\section*{Predicting the response of a chevron strain gauge}

Two beams of length $L$, in-plane width $w$ and thickness $t$ are cut from a silicon nitride film of Young's modulus $E$. Each runs from a rigid anchor to a shared apex, at an angle $q$ to the line joining the anchors. The uniform mismatch strain $e$ is defined by the stress-free length $L(1+e)$, so a tensile film has $e<0$. On release the apex moves by $d$, counted positive away from the anchor line. We assume slender Euler--Bernoulli beams, $r=w/L\ll1$, in-plane motion, and linear theory, with equilibrium written on the undeformed shape.

\textbf{Predict.} Which way does the apex move in a tensile film?

By symmetry the apex neither rotates nor shifts sideways, so each beam is guided. Its end moves by $d\sin q$ along its axis and by $\delta=d\cos q$ across it. The deflection $\delta(3\xi^2-2\xi^3)$, with $\xi$ the fractional distance from the anchor, stores the bending energy $Etw^3\delta^2/(2L^3)$. Adding the stretching energy gives, for both beams,
\begin{equation}
U=EtwL\left[\left(\frac{d\sin q}{L}-e\right)^2+r^2\left(\frac{d\cos q}{L}\right)^2\right].
\end{equation}
Setting $\partial U/\partial d=0$ yields the gain
\begin{equation}\label{eq:gain}
G=\frac{d}{eL}=\frac{\sin q}{\sin^2q+r^2\cos^2q}.
\end{equation}
Since $G>0$, tension draws the apex toward the anchor line. Also $|d|/(L\sin q)\le|e|/r^2$; we take $|e|\ll r^2$, which keeps the travel small against the apex height.

\textbf{Predict.} Does the gain keep rising as the chevron is flattened?

Write $1/G=(1-r^2)\sin q+r^2/\sin q$. The two terms have a fixed product, so their sum is least when they are equal. The gain therefore peaks at an angle $q_*$, with
\begin{equation}
\sin q_*=\frac{r}{\sqrt{1-r^2}},\qquad
d_*=\frac{eL}{2r\sqrt{1-r^2}}\approx\frac{eL^2}{2w}.
\end{equation}
For small $q$ and $r$, Eq.~\eqref{eq:gain} becomes
\begin{equation}\label{eq:small}
d\approx\frac{eL^2}{w}\,\frac{x}{1+x^2},\qquad x=\frac{qL}{w},
\end{equation}
with its peak at $x=1$.

Take a model gauge with the assumed values $L=100\,\mu$m, $w=5\,\mu$m and $e=-50$ parts per million. Built at $q_*=2.87^\circ$, it has $G=10.0$ and $d_*=-50.1$ nm.

\textbf{Predict.} Starting from this gauge each time, by what factor does $d$ change if you (a) double the thickness at fixed $e$, (b) reverse the sign of $e$, (c) double the angle, (d) halve the width, (e) double the length, (f) double the length and re-optimise the angle?

\textbf{Reason first.}
\begin{itemize}
\item[(a)] Stretching and bending energies both scale with $t$, so $d$ is unchanged.
\item[(b)] Since $d\propto e$, the apex moves equally far outward.
\item[(c)] Leaving the peak loses travel. At $x=2$ the factor $x/(1+x^2)$ in Eq.~\eqref{eq:small} is $2/5$ instead of $1/2$, a ratio of $4/5$.
\item[(d)] Bending stiffness falls eightfold and axial stiffness twofold, so the travel grows. The prefactor doubles, but $x=2$, giving $8/5$.
\item[(e)] The prefactor quadruples and again $x=2$, giving $16/5$.
\item[(f)] Restoring $x=1$ recovers the full factor $4$.
\end{itemize}

\textbf{Then calculate.} For the four changes of layout, in which $|e|/r^2$ is at most 0.080, Eq.~\eqref{eq:gain} gives:

\begin{center}
\begin{tabular}{lccc}
Change & Predicted $d/d_*$ & Calculated $d/d_*$ & $d$ (nm)\\
\hline
(c) angle doubled & $4/5$ & 0.801 & -40.1\\
(d) width halved & $8/5$ & 1.598 & -80.0\\
(e) length doubled & $16/5$ & 3.195 & -160.0\\
(f) length doubled, best angle & $4$ & 3.996 & -200.1
\end{tabular}
\end{center}

Each prediction agrees with the calculation to within one percent.

The four changes of layout can be read from Eq.~\eqref{eq:gain} plotted against the angle at fixed $e$, for the model gauge ($L=100\,\mu$m, $w=5\,\mu$m), which sets $d_*$ and $q_*$, and for half its width or twice its length. Doubling the angle takes the model gauge off its peak, down to $d/d_*=0.801$. Halving the width or doubling the length moves the peak to $1.43^\circ$, so a gauge left at $q_*$ reaches only 1.598 or 3.195, while the longer gauge reaches 3.996 at its own best angle.

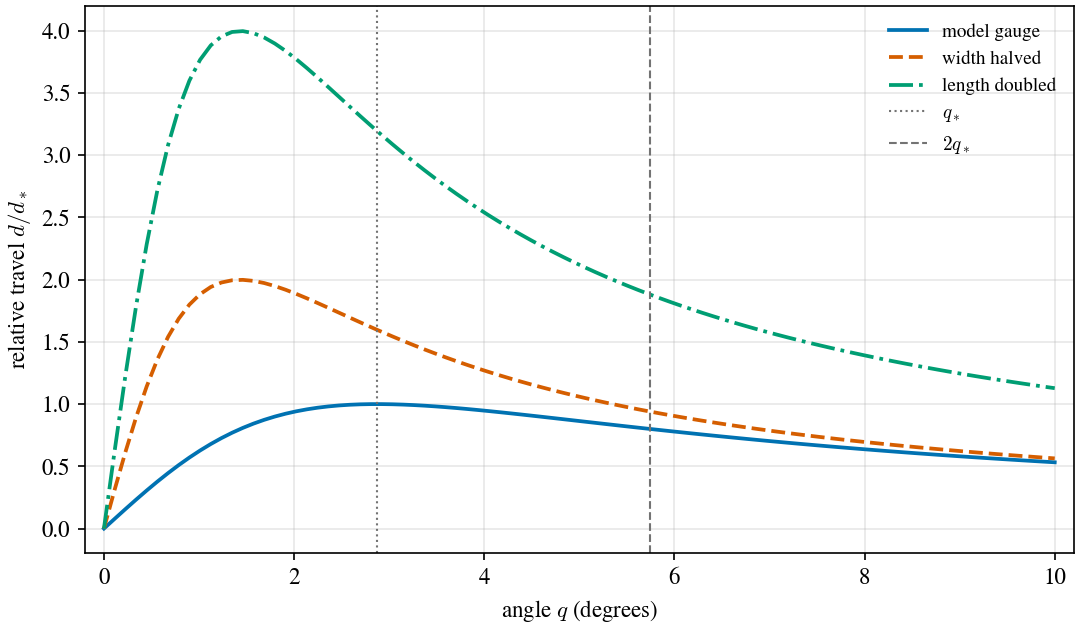

